# Exactness and invariance of the Raffenetti general contraction

A contracted basis function is a fixed linear combination of primitive Gaussians. In a *general* contraction, every primitive of a given angular momentum may enter every contracted function of that angular momentum. The Raffenetti construction takes these combinations to be the occupied self-consistent-field (SCF) orbitals of the atom. We prove that it reproduces the atomic energy of the primitive basis exactly, and then find which coefficients can be made zero without changing the space spanned. At each **Predict**, write down an answer before reading on.

## Premises and conventions

**P1. Units.** Lengths are in bohr and energies in hartree. The Hamiltonian is nonrelativistic, with a fixed point nucleus. Radial functions and their coefficients are real, and $\mathbf 1_K$ is the $K\times K$ unit matrix.

**P2. Primitives.** For each angular momentum $l$ there are $n$ normalised primitives

$$\chi_\mu=N_\mu\,r^l e^{-\alpha_\mu r^2}\,Y_{lm},\qquad \mu=1,\dots,n,$$

with distinct positive exponents, the same for every $m$. They are linearly independent. To see this, suppose that a combination with some nonzero coefficients vanishes, divide it by the term with the smallest exponent present, and let $r\to\infty$: the result is $1=0$. The overlap matrix $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$ is therefore positive definite.

**P3. Restricted atomic SCF energy.** Each occupied subshell, closed or open, has one radial function, shared by all $m$ and both spins. The $K$ occupied radial functions of angular momentum $l$ are the columns of an $n\times K$ coefficient matrix $C$, and they are orthonormal:

$$C^{\mathsf T}SC=\mathbf 1_K. \tag{1}$$

The energy $E(C)$ is the expectation value of the Hamiltonian for a fixed configuration with fixed angular and spin coupling, or a fixed weighted average of such values. For one determinant of spin orbitals $a,b,\dots$ it is

$$E=\sum_a\langle a|h|a\rangle+\frac12\sum_{a,b}\big(\langle ab|ab\rangle-\langle ab|ba\rangle\big),$$

where $h$ is the one-electron operator and $\langle ab|cd\rangle$ is the matrix element of $1/r_{12}$, with $a,c$ on electron 1 and $b,d$ on electron 2. Coupling or averaging determinants gives a sum of such integrals with fixed weights. The proofs use two properties of $E$: it is a polynomial in the entries of $C$, and it is determined by the orbitals, whichever basis they are expanded in.

**P4. Reference solution.** The primitive-basis energy $E_{\rm prim}$ is the minimum of $E(C)$ subject to (1), and $C_*$ is a minimiser. The minimum exists because $E$ is continuous and, with $S$ positive definite, the matrices obeying (1) form a closed bounded set.

**P5. Contraction.** A contraction is an $n\times M$ matrix $T$ of rank $M\ge K$. It defines the linearly independent functions

$$g_k=\sum_{\mu=1}^n\chi_\mu T_{\mu k},\qquad k=1,\dots,M,$$

with the same $T$ for every $m$.

Each matrix equation below holds separately for each $l$. As an argument of $E$, a matrix stands for the collection of all $l$ blocks, so the energy need not separate into contributions from different $l$.

## Step 1. The contracted problem is a constrained primitive problem

Expand the occupied orbitals in the $g_k$, with an $M\times K$ coefficient matrix $A$.

> **Predict.** Can a well-chosen $T$ give an energy below $E_{\rm prim}$? Try to write a contracted orbital in terms of primitives.

Orbital $i$ is

$$\sum_k g_kA_{ki}=\sum_\mu\chi_\mu\,(TA)_{\mu i},$$

so its primitive coefficients are column $i$ of $C=TA$. The overlap matrix of the contracted functions is $S'=T^{\mathsf T}ST$, and hence

$$A^{\mathsf T}S'A=(TA)^{\mathsf T}S\,(TA).$$

The orthonormality condition $A^{\mathsf T}S'A=\mathbf 1_K$ is thus condition (1) for $TA$. By P3 the energy of these orbitals is $E(TA)$. Define the contracted-basis energy as

$$E[T]=\min_{A^{\mathsf T}S'A=\mathbf 1_K}E(TA).$$

This minimum exists by the argument of P4, since $S'$ is positive definite when $T$ has full column rank. Every candidate $TA$ is also a candidate in the primitive minimisation, so

$$E[T]\ge E_{\rm prim}. \tag{2}$$

No contraction lowers the energy.

## Step 2. The occupied orbitals attain the bound

Take the $K$ columns of $C_*$ as contracted functions. Add $f\ge0$ *freed* primitives, each of which serves as a basis function by itself:

$$T_0=\begin{pmatrix}C_*&U\end{pmatrix},\qquad M=K+f.$$

Here $U$ consists of $f$ columns of $\mathbf 1_n$, chosen so that $T_0$ has rank $K+f$, as P5 requires.

> **Predict.** One trial matrix $A$ is enough to turn (2) into an equality. Which is it, and how much do the freed primitives lower the atomic energy?

Choose

$$A_*=\begin{pmatrix}\mathbf 1_K\\0\end{pmatrix},\qquad T_0A_*=C_*.$$

This choice is admissible, because $A_*^{\mathsf T}S'A_*=C_*^{\mathsf T}SC_*=\mathbf 1_K$. A minimum cannot exceed the value at an admissible point, so $E[T_0]\le E(C_*)=E_{\rm prim}$. Together with (2),

$$\boxed{E[T_0]=E_{\rm prim}.} \tag{3}$$

The argument holds for $f=0$ as well, so the freed primitives do not lower the energy of this atom at all.

There is a converse. If $E[T]=E_{\rm prim}$ for some $T$, and $A$ is the contracted minimiser, then $TA$ minimises the primitive problem. A contraction is therefore exact if and only if its span contains the occupied orbitals of some primitive-basis minimiser.

## Step 3. Self-consistency survives the contraction

The electron repulsion makes the SCF equations nonlinear in the orbitals.

> **Predict.** If the contracted calculation starts from $A_*$, does it need further iterations? Do the Lagrange multipliers change?

Let $G(C)$ be the matrix with entries $\partial E/\partial C_{\mu i}$. The constraints (1) are independent because $C$ has rank $K$, so the Lagrange multiplier rule applies. Make

$$E(C)-\operatorname{tr}\big[\Lambda\,(C^{\mathsf T}SC-\mathbf 1_K)\big]$$

stationary, with a symmetric $K\times K$ multiplier matrix $\Lambda$. Differentiation gives the primitive SCF equations,

$$G(C_*)=2SC_*\Lambda. \tag{4}$$

In the contracted basis $C=T_0A$, and the chain rule gives

$$\frac{\partial E(T_0A)}{\partial A_{ki}}=\sum_\mu (T_0)_{\mu k}\,G_{\mu i}(T_0A).$$

The contracted gradient is therefore $T_0^{\mathsf T}G$. Multiply (4) from the left by $T_0^{\mathsf T}$ and insert $C_*=T_0A_*$:

$$T_0^{\mathsf T}G(T_0A_*)=2S'A_*\Lambda.$$

These are the contracted SCF equations. They are solved by $A_*$ with the same multipliers, so no further iteration is needed.

Suppose in addition that the block has a single Fock matrix $F$, meaning that $G=2FCQ$ with $Q$ the diagonal matrix of subshell occupations. Let the orbitals be canonical, so that $FC_*=SC_*\varepsilon$ with $\varepsilon$ diagonal. The same multiplication gives

$$(T_0^{\mathsf T}FT_0)\,A_*=S'A_*\,\varepsilon.$$

The occupied orbital energies are then preserved along with the total energy.

## Step 4. The span is invariant to mixing

Replace $T$ by $TX$, where $X$ is an $M\times M$ matrix. Each new basis function is a mixture of the old ones.

> **Predict.** To leave the energy unchanged, must $X$ be orthogonal, or does a weaker condition suffice?

Invertibility suffices. For any $A$,

$$(TX)(X^{-1}A)=TA.$$

Every set of orbitals available with $T$ is thus available with $TX$. Conversely, the orbitals $(TX)A'$ are available with $T$, with coefficients $XA'$. Orthonormality and energy are properties of the orbitals, so both minimisations run over the same candidates with the same values:

$$\boxed{E[TX]=E[T]\quad\text{for }\det X\ne0.} \tag{5}$$

The contracted functions themselves need be neither orthogonal nor normalised, because their overlaps enter through $S'$.

This argument makes no use of $C_*$, and it extends to a molecule. Mixing the functions on one atom multiplies the molecular basis by a block-diagonal matrix, with one block $X$ for each $m$ and a unit block for all other functions. That matrix is invertible. The molecular span, and with it the molecular Hartree–Fock minimum at each geometry, is unchanged.

## Step 5. Freed primitives can be deleted from the contractions

Order the primitives so that the $f$ freed ones come last. Split $C_*$ into an $(n-f)\times K$ block $B$ and an $f\times K$ block $D$:

$$C_*=\begin{pmatrix}B\\D\end{pmatrix},\qquad T_0=\begin{pmatrix}B&0\\D&\mathbf 1_f\end{pmatrix}.$$

> **Predict.** Which column operation removes $D$? Does it alter $B$?

From each contraction, subtract each freed primitive multiplied by its coefficient in that contraction. In matrix form,

$$X_1=\begin{pmatrix}\mathbf 1_K&0\\-D&\mathbf 1_f\end{pmatrix},\qquad T_1=T_0X_1=\begin{pmatrix}B&0\\0&\mathbf 1_f\end{pmatrix}. \tag{6}$$

The matrix $X_1$ is triangular with unit diagonal, so its determinant is 1 and (5) applies. The block $B$ is untouched. Deleting the freed primitives from the contractions thus preserves the span, provided that they remain in the basis as separate functions.

Equation (6) also shows that the rank of $T_0$ equals the rank of $B$ plus $f$. Since $T_0$ has rank $K+f$, the block $B$ has rank $K$.

## Step 6. Each contraction can have K − 1 further zeros

The $K$ shortened contractions can still be mixed among themselves.

> **Predict.** How many zeros can this mixing create in each column? May the rows that hold them be chosen at will?

Row rank equals column rank, so $B$ has $K$ linearly independent rows. Call them the *pivot* rows, collect them in the invertible $K\times K$ matrix $P$, and collect the other $n-f-K$ rows in $W$. List the pivot rows first and take

$$X_2=\begin{pmatrix}P^{-1}&0\\0&\mathbf 1_f\end{pmatrix}.$$

Its determinant is $1/\det P\ne0$, and

$$T_2=T_1X_2=\begin{pmatrix}P&0\\W&0\\0&\mathbf 1_f\end{pmatrix}X_2=\begin{pmatrix}\mathbf 1_K&0\\WP^{-1}&0\\0&\mathbf 1_f\end{pmatrix}. \tag{7}$$

Each contraction now has coefficient 1 on its own pivot primitive and 0 on the other $K-1$ pivots. Any choice of rows with $\det P\ne0$ serves. The remaining coefficients change from $W$ to $WP^{-1}$, and this change is part of the mixing that preserves the span.

Each contraction has lost $f$ primitives in Step 5 and $K-1$ in this step, so its length is at most

$$L=n-f-K+1. \tag{8}$$

Here $K$ counts the contractions without the freed primitives. The occupied orbitals are recovered by block multiplication:

$$T_2\begin{pmatrix}P\\D\end{pmatrix}=\begin{pmatrix}P\\W\\D\end{pmatrix}=C_*. \tag{9}$$

## Step 7. The limit on the number of zeros

> **Predict.** Suppose that every choice of $K$ rows of $B$ gives an invertible matrix. Can some other mixing produce $K$ zeros in a contraction, beyond the $f$ of Step 5?

Any function in the span has coefficients $Bv$ on the primitives that were not freed, for some vector $v$ of length $K$. If $K$ of these coefficients vanish, the corresponding rows form a matrix $P'$ with $P'v=0$. By the supposition $P'$ is invertible, so $v=0$, and the function is a combination of freed primitives alone.

A basis of the span contains at least $K$ functions with $v\ne0$, since its vectors $v$ must span $K$ dimensions. Each of these has at most $K-1$ zeros in $Bv$. Under the stated supposition, the length (8) cannot be reduced.

## Result and range of validity

Under P1–P5, equations (3) and (5) give

$$\boxed{E[T_0]=E[T_1]=E[T_2]=E_{\rm prim}.}$$

> **Predict.** Keep these three matrices, but change the Hamiltonian or the electronic state. Which equalities still follow from the proof?

The first two follow from equality of the spans, so they hold for any energy function with the two properties in P3. The last used the fact that $C_*$ minimises the particular energy from which the contraction was made. For another energy it is replaced by inequality (2), with equality if and only if a new minimiser lies in the old span.

## Numerical illustration: silicon, (12s8p) contracted to [4s3p]

Parentheses count primitives and square brackets count basis functions, per radial set. The configuration $1s^22s^22p^63s^23p^2$ has $K=3$ for s and $K=2$ for p. Freeing the most diffuse primitive of each set gives [4s3p].

**The model.** We use a model silicon atom in which the electron repulsion is replaced by a fixed screening of the nucleus:

$$h=-\tfrac12\nabla^2+V,\qquad V(r)=-\frac1r\sum_{k=0}^3z_k\,e^{-\eta_kr^2},\qquad \eta_0=0.$$

The assumed charges $z_0,\dots,z_3$ are 1, 4, 6 and 3, which add to the nuclear charge 14. The assumed screening exponents $\eta_1,\eta_2,\eta_3$ are 100, 5 and 0.3 bohr⁻². The primitive exponents are $\alpha_\mu=\alpha_0\,b^{\,n-\mu}$, with assumed values $\alpha_0$ = 0.1 bohr⁻² and $b$ = 3 for both sets.

The model energy is $E=\sum_l\operatorname{tr}(C^{\mathsf T}hCQ)$. It has both properties in P3, and its Fock matrix is $h$. All numbers below belong to this model.

**The integrals.** Put $\sigma=\alpha_\mu+\alpha_\nu$. The kinetic operator multiplies $\chi_\nu$ by $(2l+3)\alpha_\nu-2\alpha_\nu^2r^2$, so every matrix element reduces to

$$\int_0^\infty r^je^{-\sigma r^2}dr=\frac{\Gamma\big((j+1)/2\big)}{2\sigma^{(j+1)/2}},$$

with $\sigma+\eta_k$ in place of $\sigma$ in the potential terms. This gives $N_\mu^2=2(2\alpha_\mu)^{l+3/2}/\Gamma(l+3/2)$ and

$$S_{\mu\nu}=\left(\frac{2\sqrt{\alpha_\mu\alpha_\nu}}{\sigma}\right)^{l+3/2},$$

$$h_{\mu\nu}=S_{\mu\nu}\left[\frac{(2l+3)\alpha_\mu\alpha_\nu}{\sigma}-\frac{l!\,\sigma^{l+3/2}}{\Gamma(l+3/2)}\sum_{k=0}^3\frac{z_k}{(\sigma+\eta_k)^{l+1}}\right].$$

**The minimum.** By Ky Fan's theorem, the sum of the expectation values of $h$ over $k$ orthonormal orbitals is smallest for the $k$ lowest eigenvectors. The s energy is twice such a sum. The p energy is four times the first expectation value plus twice the sum of both, and the lowest eigenvectors minimise the two parts together. In any of the bases, the minimum is therefore

$$E=2(\varepsilon_{1s}+\varepsilon_{2s}+\varepsilon_{3s})+6\varepsilon_{2p}+2\varepsilon_{3p}.$$

Solving $hc=\varepsilon Sc$ in the primitive basis gives s levels of -73.9486, -6.6870 and -0.7489 hartree, and p levels of -4.9282 and -0.4049 hartree.

> **Predict.** How many primitives remain in each s and each p contraction after Steps 5 and 6?

Equation (8) gives $12-1-3+1=9$ for s and $8-1-2+1=6$ for p. Take the pivots $\mu=6,9,11$ for s and $\mu=4,7$ for p, and choose each orbital positive on its own pivot. Then $\det P$ is 0.313 for s and 0.294 for p, so both choices are admissible.

The table lists the s orbitals and the unnormalised contractions $g_1,g_2,g_3$ of (7), with the rows in their original order. The fourth s function is $\chi_{12}$.

| $\mu$ | 1s | 2s | 3s | $g_1$ | $g_2$ | $g_3$ |
|---|---|---|---|---|---|---|
| 1 | 0.00145 | −4.06 × 10⁻⁴ | 1.26 × 10⁻⁴ | 0.00334 | 1.49 × 10⁻⁴ | 2.38 × 10⁻⁵ |
| 2 | 0.00294 | −8.04 × 10⁻⁴ | 2.61 × 10⁻⁴ | 0.00678 | 3.31 × 10⁻⁴ | 6.73 × 10⁻⁵ |
| 3 | 0.0146 | −0.00417 | 0.00128 | 0.0338 | 0.00141 | 2.03 × 10⁻⁴ |
| 4 | 0.0526 | −0.0149 | 0.00482 | 0.122 | 0.00521 | 0.00101 |
| 5 | 0.188 | −0.0585 | 0.0181 | 0.434 | 0.0116 | 0.00128 |
| 6 | 0.433 | −0.155 | 0.0513 | 1 | 0 | 0 |
| 7 | 0.411 | −0.269 | 0.0867 | 0.950 | −0.162 | −0.0378 |
| 8 | 0.0496 | 0.241 | −0.0776 | 0.115 | 0.344 | 0.0772 |
| 9 | −6.76 × 10⁻⁴ | 0.754 | −0.459 | 0 | 1 | 0 |
| 10 | −5.09 × 10⁻⁴ | 0.193 | −0.102 | −7.88 × 10⁻⁴ | 0.257 | 0.0163 |
| 11 | 3.56 × 10⁻⁴ | −0.00899 | 0.966 | 0 | 0 | 1 |
| 12 | −1.21 × 10⁻⁴ | 0.00201 | 0.225 | 0 | 0 | 0 |

> **Predict.** Diagonalise $h$ afresh in each contracted basis. Which energies agree? What happens if the diffuse primitives are deleted from the contractions and are not kept as separate functions?

In the next table, the count covers the s and p coefficients not set to zero by construction, with one for each free primitive.

| Basis | Coefficients | Energy (hartree) |
|---|---|---|
| (12s8p), uncontracted | 20 | -193.147857 |
| [4s3p], $T_0$ | 54 | -193.147857 |
| [4s3p], $T_1$ | 49 | -193.147857 |
| [4s3p], $T_2$ | 41 | -193.147857 |
| [3s2p], $B$ alone | 47 | -193.065170 |

The first four energies agree, as (3) and (5) require. The last lies higher by 0.0827 hartree: without the freed primitives, the reconstruction (9) loses its block $D$. With them, the [4s3p] basis goes from 54 to 41 coefficients while keeping its span and the primitive-basis energy of the model atom.

As the distance $r$ from the nucleus grows, the four s functions of $T_2$ take turns in building the 3s orbital, as the plot of $r$ times the radial functions shows for $\alpha_0$ = 0.1 bohr⁻² and $b$ = 3. The functions $g_1$, $g_2$, $g_3$ and $\chi_{12}$ are drawn with their weights from (9), which are 0.0513, −0.459, 0.966 and 0.225, and the four terms add up exactly to the uncontracted orbital. The freed primitive carries the outer tail, which is lost when $B$ is used alone.

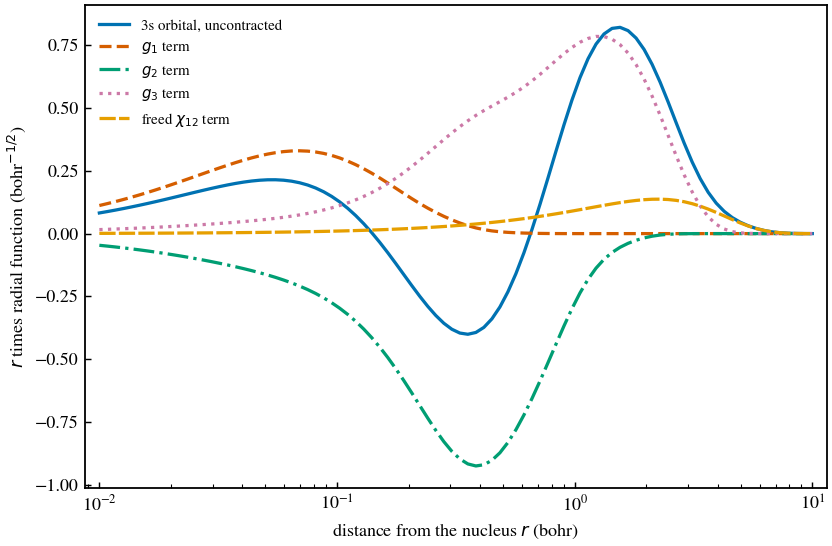

